# Where does the Heitler–London splitting of Li₂⁴⁺ change sign, and why is the new sign wrong?

## Question

Two electrons move in the field of two point nuclei $a$ and $b$, each of charge $Ze$, clamped at a distance $R$. The Hamiltonian is nonrelativistic and has no spin terms. My case is $\mathrm{Li}_2^{4+}$, with $Z$ = 3, and I use $\mathrm H_2$, with $Z=1$, as a check.

I measure lengths in units of $a_0/Z$. In these units an electron is at distances $x_a$ and $x_b$ from the nuclei, the electrons are $x_{12}$ apart, and the nuclei are $\rho=ZR/a_0$ apart. The Heitler–London functions are built from the ground-state orbitals of the separate one-electron ions, with the exponent held fixed:

$$\phi_a=\frac{e^{-x_a}}{\sqrt\pi},\qquad \phi_b=\frac{e^{-x_b}}{\sqrt\pi}.$$

With the abbreviations

$$P=1+\rho+\frac{\rho^2}{3},\qquad M=1-\rho+\frac{\rho^2}{3},\qquad L=\gamma+\ln\rho,$$

where $\gamma$ is Euler's constant, the one-electron integrals are

$$s=\int\phi_a\phi_b\,d^3x=e^{-\rho}P,$$

$$j=\int\frac{\phi_a^2}{x_b}\,d^3x=\frac1\rho-e^{-2\rho}\left(1+\frac1\rho\right),$$

$$k=\int\frac{\phi_a\phi_b}{x_b}\,d^3x=e^{-\rho}(1+\rho).$$

The two-electron Coulomb integral is

$$J=\iint\frac{\phi_a^2(1)\,\phi_b^2(2)}{x_{12}}\,d^3x_1d^3x_2=\frac1\rho-e^{-2\rho}\left(\frac1\rho+\frac{11}{8}+\frac{3\rho}{4}+\frac{\rho^2}{6}\right).$$

The exchange integral of the overlap density $n=\phi_a\phi_b$ is Sugiura's integral,

$$K=\iint\frac{n(1)\,n(2)}{x_{12}}\,d^3x_1d^3x_2=e^{-2\rho}\kappa,$$

$$\kappa=\frac15\left\{\frac{25}{8}-\frac{23\rho}{4}-3\rho^2-\frac{\rho^3}{3}+\frac6\rho\Big[P^2L+2PMf(2\rho)-M^2f(4\rho)\Big]\right\},$$

$$f(y)=e^yE_1(y)=\int_0^\infty\frac{e^{-u}}{y+u}\,du .$$

All five integrals are pure numbers. The constants are $a_0$ = 0.052918 nm, $E_h=e^2/(4\pi\varepsilon_0a_0)$ = 27.211 eV and $\gamma$ = 0.57722.

For $\mathrm H_2$ I find that the triplet–singlet splitting $\Delta E=E_T-E_S$ turns negative at $R$ = 49.8 $a_0$. The integrals depend on $Z$ and $R$ through $\rho$ alone, so I expected the splitting of $\mathrm{Li}_2^{4+}$ to turn negative at one third of that distance, 16.6 $a_0$. But there it is still positive.

1. What is $\Delta E$ for general $Z$, and what is its value for $\mathrm{Li}_2^{4+}$ at $R$ = 2 $a_0$?
2. What is its form at large $R$, and which term changes the sign?
3. At what distance does the sign change for $\mathrm{Li}_2^{4+}$?
4. Can the triplet really lie below the singlet?

## Answer

Your scaling fails because the attraction terms carry a factor $Z^2$ and the electron repulsion a factor $Z$. The repulsion contains a logarithm of $\rho$ that eventually outweighs the attraction, but the distance it needs grows exponentially with $Z$. For $\mathrm{Li}_2^{4+}$ the sign changes at 827 nm. The negative sign is a fault of the trial functions, since the Hamiltonian itself has no triplet below its lowest singlet.

### 1. The splitting for general Z

With lengths in units of $a_0/Z$, the kinetic energy acquires a factor $Z^2$ and every inverse distance a factor $Z$. Each attraction term has one more factor $Z$ from the nuclear charge, and the nuclear repulsion has two more. Hence

$$\frac{H}{E_h}=Z^2\sum_{i=1}^{2}\left(-\frac12\nabla_i^2-\frac1{x_{ai}}-\frac1{x_{bi}}\right)+\frac{Z}{x_{12}}+\frac{Z^3}{\rho}.$$

The singlet has a symmetric spatial function and the triplet an antisymmetric one. The normalized Heitler–London functions are

$$\Psi_{S,T}=\frac{\phi_a(1)\phi_b(2)\pm\phi_b(1)\phi_a(2)}{\sqrt{2(1\pm s^2)}},$$

with the upper sign for the singlet. In this convention $\Delta E>0$ means that the singlet is lower.

Each orbital solves its own one-centre problem, $\left(-\tfrac12\nabla^2-1/x_a\right)\phi_a=-\tfrac12\phi_a$, and likewise for $\phi_b$. Acting on one product therefore gives

$$H\,\phi_a(1)\phi_b(2)=E_h\left(-Z^2+\frac{Z^3}{\rho}+W\right)\phi_a(1)\phi_b(2),$$

$$W=-Z^2\left(\frac1{x_{b1}}+\frac1{x_{a2}}\right)+\frac{Z}{x_{12}}.$$

Project $W\phi_a(1)\phi_b(2)$ on the same product to get the direct element $Q$, and on the exchanged product to get the exchange element $X$. In each attraction term of $X$, one electron supplies a factor $k$ and the other a factor $s$:

$$Q=-2Z^2j+ZJ,\qquad X=-2Z^2sk+ZK.$$

The two energies are

$$E_{S,T}=E_h\left(-Z^2+\frac{Z^3}{\rho}+\frac{Q\pm X}{1\pm s^2}\right).\tag{1}$$

The ionic energies and the nuclear repulsion cancel in the difference, which leaves

$$\Delta E=E_h\left(\frac{Q-X}{1-s^2}-\frac{Q+X}{1+s^2}\right)=2E_h\,\frac{Qs^2-X}{1-s^4}.$$

Sorting the numerator by powers of $Z$ gives

$$\boxed{\Delta E=2E_h\,\frac{Z^2A+ZB}{1-s^4}},\qquad A=2s(k-sj),\qquad B=s^2J-K.\tag{2}$$

Here $A$ collects the electron–nucleus attraction and $B$ the electron–electron repulsion. Both are functions of $\rho$ alone. Since $0<s<1$ for $\rho>0$, the denominator is positive, and the sign of $\Delta E$ is that of $ZA+B$.

The zero for $\mathrm H_2$ is the point where $B=-A$. At that same $\rho$, a system with another nuclear charge has

$$\Delta E=2E_h\,\frac{Z(Z-1)A}{1-s^4}.$$

For $Z=3$ this is 1.07 × 10⁻³⁶ eV, the positive value that you met at 16.6 $a_0$.

### 2. The value at R = 2 a₀

For $\mathrm{Li}_2^{4+}$ this distance is 0.106 nm and corresponds to $\rho$ = 6.0. The integrals and their combinations are:

| Quantity | Value |
|---|---|
| $s$ | 0.047096 |
| $j$ | 0.16666 |
| $k$ | 0.017351 |
| $J$ | 0.16659 |
| $K$ | 8.140 × 10⁻⁴ |
| $A$ | 8.950 × 10⁻⁴ |
| $B$ | −4.445 × 10⁻⁴ |

Equation (1) gives $E_S$ = -7.0068 $E_h$ and $E_T$ = -6.9934 $E_h$. In equation (2) the attraction term contributes 0.438 eV and the repulsion term −0.0726 eV, so

**$\Delta E$ = 0.0134 $E_h$ = 0.366 eV.**

The singlet is lower. The attraction term favours the singlet, the repulsion term favours the triplet, and at this distance the attraction term is the larger.

### 3. The form at large distance

Both $A$ and $B$ decay as $e^{-2\rho}$ times a slowly varying factor. Define a pure number $G$, which has the sign of $\Delta E$, by

$$\Delta E=E_h\,\rho^3e^{-2\rho}\,G(\rho).$$

For $\rho\gg1$, put $j=J=1/\rho$ and $1-s^4=1$. By the given formulas, the terms dropped are smaller by at least a factor $e^{-2\rho}$ times a power of $\rho$. Using $1+\rho-P/\rho=2\rho/3-1/\rho$, equation (2) becomes

$$G=\frac{2}{\rho^3}\left[2Z^2P\left(\frac{2\rho}{3}-\frac1\rho\right)+Z\left(\frac{P^2}{\rho}-\kappa\right)\right].\tag{3}$$

**The attraction term** is a finite sum of powers of $\rho$:

$$e^{2\rho}A=2P\left(\frac{2\rho}{3}-\frac1\rho\right)=\frac49\rho^3+\frac43\rho^2+O(\rho).$$

**The repulsion term** needs $f$ at large argument. Insert

$$\frac1{y+u}=\sum_{m=0}^{N-1}\frac{(-u)^m}{y^{m+1}}+\frac{(-u)^N}{y^N(y+u)}$$

into the integral for $f$ and integrate term by term. Since $y+u\ge y$, the result is

$$f(y)=\sum_{m=0}^{N-1}\frac{(-1)^m\,m!}{y^{m+1}}+r_N,\qquad |r_N|<\frac{N!}{y^{N+1}}.\tag{4}$$

Both $PM$ and $M^2$ begin with $\rho^4/9$, so the first term of (4) gives

$$2PMf(2\rho)-M^2f(4\rho)=\frac{\rho^4}{9}\left(\frac1\rho-\frac1{4\rho}\right)+O(\rho^2)=\frac{\rho^3}{12}+O(\rho^2).$$

After multiplication by $6/(5\rho)$, this adds $\rho^2/10$ to $\kappa$. The polynomial part of $\kappa$ contributes $-\rho^3/15-3\rho^2/5$ at the two highest orders. The logarithmic part follows from $P^2=\rho^4/9+2\rho^3/3+O(\rho^2)$. Together they give

$$\kappa=\left(\frac{2L}{15}-\frac1{15}\right)\rho^3+\left(\frac{4L}{5}-\frac12\right)\rho^2+O(\rho\ln\rho).\tag{5}$$

Subtracting this from $P^2/\rho$ gives

$$e^{2\rho}B=\left(\frac8{45}-\frac{2L}{15}\right)\rho^3+\left(\frac76-\frac{4L}{5}\right)\rho^2+O(\rho\ln\rho).$$

**The sum** is, at fixed $Z$,

$$G=G_0+\frac{G_1}{\rho}+O\!\left(\frac{\ln\rho}{\rho^2}\right),$$

$$G_0=\frac{8Z^2}{9}+\frac{16Z}{45}-\frac{4Z}{15}L,\qquad G_1=\frac{8Z^2}{3}+\frac{7Z}{3}-\frac{8Z}{5}L.\tag{6}$$

The leading form of the splitting is therefore

$$\boxed{\Delta E\simeq E_h\left[\frac{8Z^2}{9}+\frac{16Z}{45}-\frac{4Z}{15}(\gamma+\ln\rho)\right]\rho^3e^{-2\rho}}\tag{7}$$

For $\mathrm H_2$ it reads

$$\Delta E\simeq E_h\left[\frac{56}{45}-\frac4{15}\left(\gamma+\ln\frac{R}{a_0}\right)\right]\left(\frac{R}{a_0}\right)^3e^{-2R/a_0},$$

and for $\mathrm{Li}_2^{4+}$

$$\Delta E\simeq E_h\left[\frac{136}{15}-\frac45\left(\gamma+\ln\frac{3R}{a_0}\right)\right]\left(\frac{3R}{a_0}\right)^3e^{-6R/a_0}.$$

The first two terms in the bracket of (7) are constants, while the third decreases without bound. For every fixed $Z>0$ the Heitler–London splitting is thus negative at sufficiently large distance. The term responsible is the logarithm in Sugiura's integral.

### 4. Where the logarithm comes from

The leading term of (5) can also be derived from the shape of the overlap density. By its definition, $K$ is the Coulomb interaction of

$$n=\frac1\pi e^{-(x_a+x_b)}$$

with a copy of itself. Take a point between the nuclei, at a distance $\rho t$ from nucleus $a$ along the axis, with $0<t<1$, and at a distance $x_\perp$ from the axis. To second order in $x_\perp$,

$$x_a+x_b=\rho+\frac{x_\perp^2}{2\rho t}+\frac{x_\perp^2}{2\rho(1-t)}=\rho+\frac{x_\perp^2}{2\sigma^2},\qquad \sigma^2=\rho\,t(1-t).$$

Across the axis, $n$ is a Gaussian with variance $\sigma^2$ in each direction. At large $\rho$ it forms a needle of length $\rho$ and of width of order $\sqrt\rho$.

Integration over the cross-section gives a weight $2\sigma^2e^{-\rho}$ per unit length. The total weight is $\rho^2e^{-\rho}/3$, which is the leading term of $s$, and its normalized distribution along the axis is

$$p(t)=6t(1-t).$$

Let $d$ be the transverse separation of two points in the needle, and let angle brackets denote the average over the two cross-sections. Then

$$K\simeq\frac{s^2}{\rho}\int_0^1\!dt\int_0^1\!dt'\;p(t)\,p(t')\left\langle\frac1{\sqrt{(t-t')^2+d^2/\rho^2}}\right\rangle .$$

The ratio $d/\rho$ is of order $\rho^{-1/2}$ and tends to zero, so its role is to cut off the singularity at $t'=t$. Split $p(t')$ into $p(t)$ and $p(t')-p(t)$. The second part vanishes at $t'=t$, and in it we may set $d=0$. In the first part we may take both cross-sections at $t$ and use

$$\int_0^1\frac{dt'}{\sqrt{(t-t')^2+d^2/\rho^2}}=\operatorname{arsinh}\frac{\rho t}{d}+\operatorname{arsinh}\frac{\rho(1-t)}{d}\simeq\ln\frac{4\rho^2t(1-t)}{d^2}.$$

The difference of two independent Gaussian positions has variance $2\sigma^2$ in each of the two transverse directions. Hence $d^2$ is exponentially distributed with mean $4\sigma^2$. From $\int_0^\infty e^{-u}\ln u\,du=-\gamma$ it follows that $\langle\ln d^2\rangle=\ln(4\sigma^2)-\gamma$, and so

$$\left\langle\ln\frac{4\rho^2t(1-t)}{d^2}\right\rangle=\gamma+\ln\rho=L,$$

independently of $t$. Symmetrizing the second part in $t$ and $t'$, we obtain

$$K\simeq\frac{s^2}{\rho}\left[L\int_0^1p^2\,dt-\frac12\int_0^1\!\!\int_0^1\frac{[p(t)-p(t')]^2}{|t-t'|}\,dt\,dt'\right].$$

The single integral equals $6/5$. With $p(t)-p(t')=6(t-t')(1-t-t')$, the double integral also equals $6/5$. Therefore

$$K\simeq\frac{s^2}{\rho}\left(\frac65L-\frac35\right)\simeq\left(\frac{2L}{15}-\frac1{15}\right)\rho^3e^{-2\rho},$$

in agreement with (5). The logarithm is that of the squared ratio of the needle's length to its width.

The other three products in (2) have no such factor. At large $\rho$ they are $s^2j\simeq s^2J\simeq s^2/\rho$ and $sk\simeq3s^2/\rho$. Each is a fixed multiple of $s^2/\rho$, so $K$ outgrows any fixed combination of them.

### 5. The distance at which the sign changes

By (2), the splitting vanishes where $-B/A=Z$. The leading terms of section 3 give

$$-\frac BA\simeq\frac{3}{10}L-\frac25 .$$

This ratio grows logarithmically with $\rho$, so the value of $\rho$ at which it reaches $Z$ grows exponentially with $Z$. The zero of $G_0$ lies at

$$L_0=\frac{10Z+4}{3},\qquad \rho_0=\exp\left(\frac{10Z+4}{3}-\gamma\right).\tag{8}$$

Each additional unit of nuclear charge multiplies $\rho_0$ by $e^{10/3}$ = 28.0.

For the first correction, write the zero of $G$ as $\rho_c=\rho_0+\delta$, with $|\delta|\ll\rho_0$. To first order in $\delta/\rho_0$,

$$G_0=-\frac{4Z}{15}\ln\frac{\rho_c}{\rho_0}\simeq-\frac{4Z}{15}\,\frac{\delta}{\rho_0}.$$

At $L=L_0$, equation (6) gives $G_1=-8Z^2/3+Z/5$. The condition $G_0+G_1/\rho_0=0$ then yields

$$\rho_c\simeq\rho_0-10Z+\frac34 .\tag{9}$$

The table compares (8) and (9) with the numerical root of (3), for which $f$ is evaluated from (4) with $N=5$.

| | $\mathrm H_2$ | $\mathrm{Li}_2^{4+}$ |
|---|---|---|
| $\rho_0$ from (8) | 59.7 | 46916.2 |
| $\rho_c$ from (9) | 50.5 | 46886.9 |
| $\rho_c$, root of (3) | 49.8 | 46886.9 |
| $R_c/a_0=\rho_c/Z$ | 49.8 | 15629.0 |
| $R_c$ in nm | 2.63 | 827 |

**For $\mathrm{Li}_2^{4+}$ the sign changes at $R_c$ = 1.563 × 10⁴ $a_0$ = 827 nm.** This is 942 times the distance that you expected from scaling.

The ratio $-B/A$, plotted against $\rho$ together with its leading form $3L/10-2/5$, is the same for every nuclear charge, and the splitting turns negative where the ratio rises through the horizontal line at $Z$. It reaches the line for $\mathrm H_2$ at $\rho$ = 49.8 and that for $\mathrm{Li}_2^{4+}$ only at $\rho$ = 4.69 × 10⁴. On the logarithmic axis the curve is almost straight at large $\rho$, so each added unit of charge multiplies the scaled distance of the sign change by nearly the same factor.

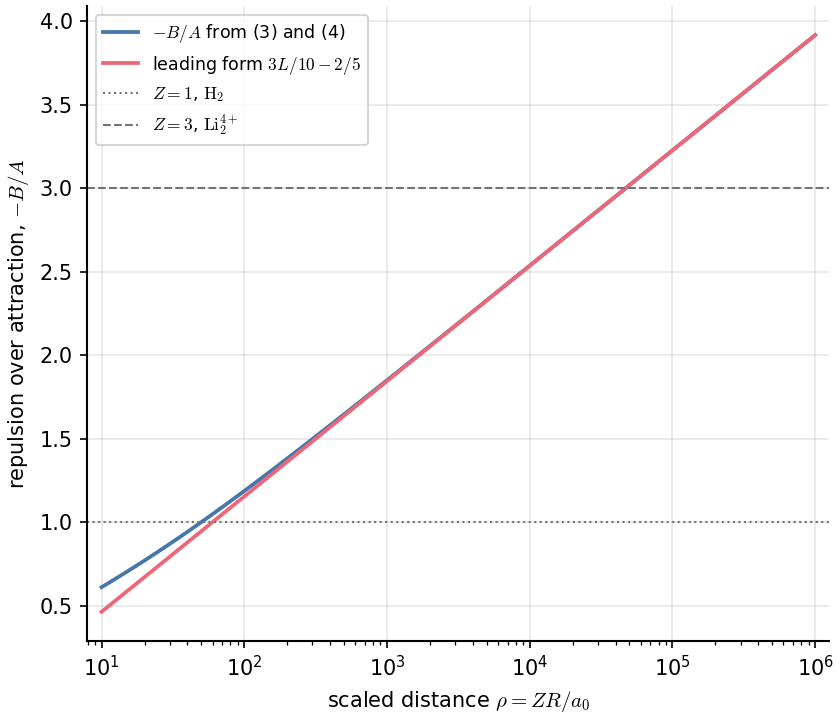

The next table follows the splitting of $\mathrm{Li}_2^{4+}$ through the zero. In its first two rows $G$ comes from (2), and in the others from (3) and (4). The last column uses

$$\log_{10}\frac{|\Delta E|}{\mathrm{eV}}=\log_{10}\frac{E_h\,\rho^3|G|}{\mathrm{eV}}-\frac{2\rho}{\ln10}.$$

| $R/a_0$ | $G$ | $G_0$ | $G_0+G_1/\rho$ | $\log_{10}(\lvert\Delta E\rvert/\mathrm{eV})$ |
|---|---|---|---|---|
| 2 | 10.13 | 7.171 | 10.44 | -0.44 |
| 10 | 6.256 | 5.884 | 6.281 | -19.4 |
| 100 | 4.044 | 4.042 | 4.045 | -251.1 |
| 1000 | 2.196 | 2.200 | 2.196 | -2593.6 |
| 10000 | 0.3570 | 0.3577 | 0.3570 | -26043.3 |
| 20000 | −0.1972 | −0.1968 | −0.1972 | -52100.3 |

In the last row $G$ is negative, and the Heitler–London triplet lies below the singlet.

### 6. Why the negative sign is wrong

Let $\mathcal E_S$ and $\mathcal E_T$ be the lowest singlet and triplet energies of the Hamiltonian itself. Because $H$ contains no spin, the variational principle gives them as the greatest lower bounds of

$$\mathcal E[\Phi]=E_h\iint\left[\frac{Z^2}{2}\left(|\nabla_1\Phi|^2+|\nabla_2\Phi|^2\right)+V|\Phi|^2\right]d^3x_1d^3x_2$$

over normalized symmetric and antisymmetric spatial functions, respectively. Here $V$ is the sum of the Coulomb terms in $H/E_h$. The real and imaginary parts of $\Phi$ contribute separately to both the energy and the norm, so it is enough to consider real functions.

Take any real, normalized, antisymmetric $\Phi$. Its absolute value $|\Phi|$ is symmetric under exchange of the electrons and is therefore an admissible singlet function. It has the same square as $\Phi$, and hence the same norm and potential energy. Its gradient equals that of $\Phi$ up to a sign almost everywhere, so the kinetic energy is the same as well:

$$\mathcal E\big[\,|\Phi|\,\big]=\mathcal E[\Phi].$$

For every triplet trial function there is thus a singlet trial function of equal energy. It follows that

$$\mathcal E_T-\mathcal E_S\ge0\tag{10}$$

at every $R$ and for every $Z$. The negative Heitler–London splitting contradicts (10).

The variational principle is still obeyed, because it bounds each energy separately. Write $E_S=\mathcal E_S+\eta_S$ and $E_T=\mathcal E_T+\eta_T$, with errors $\eta_S\ge0$ and $\eta_T\ge0$. Then

$$\Delta E=(\mathcal E_T-\mathcal E_S)+\eta_T-\eta_S .$$

A negative $\Delta E$ means that the error of the singlet exceeds that of the triplet by more than the true splitting. Wherever this happens, $|\Psi_T|$ is a better singlet trial function than $\Psi_S$, since its energy is $E_T<E_S$.

The origin of the reversal can be read from the pair densities,

$$\Psi_{S,T}^2=\frac{\phi_a^2(1)\phi_b^2(2)+\phi_b^2(1)\phi_a^2(2)\pm2\,n(1)\,n(2)}{2(1\pm s^2)}.$$

The exchange term $n(1)\,n(2)$ is a product. It places the two electrons independently in the same needle, with no factor that depends on their separation. Its repulsion, proportional to $Z(s^2/\rho)\ln\rho$ at large $\rho$, is added to the singlet energy and subtracted from the triplet energy. The attraction term that favours the singlet is proportional to $Z^2s^2/\rho$ and has no logarithm. Raising $Z$ from 1 to 3 therefore moves the reversal from 2.63 nm to 827 nm, but no finite nuclear charge removes it.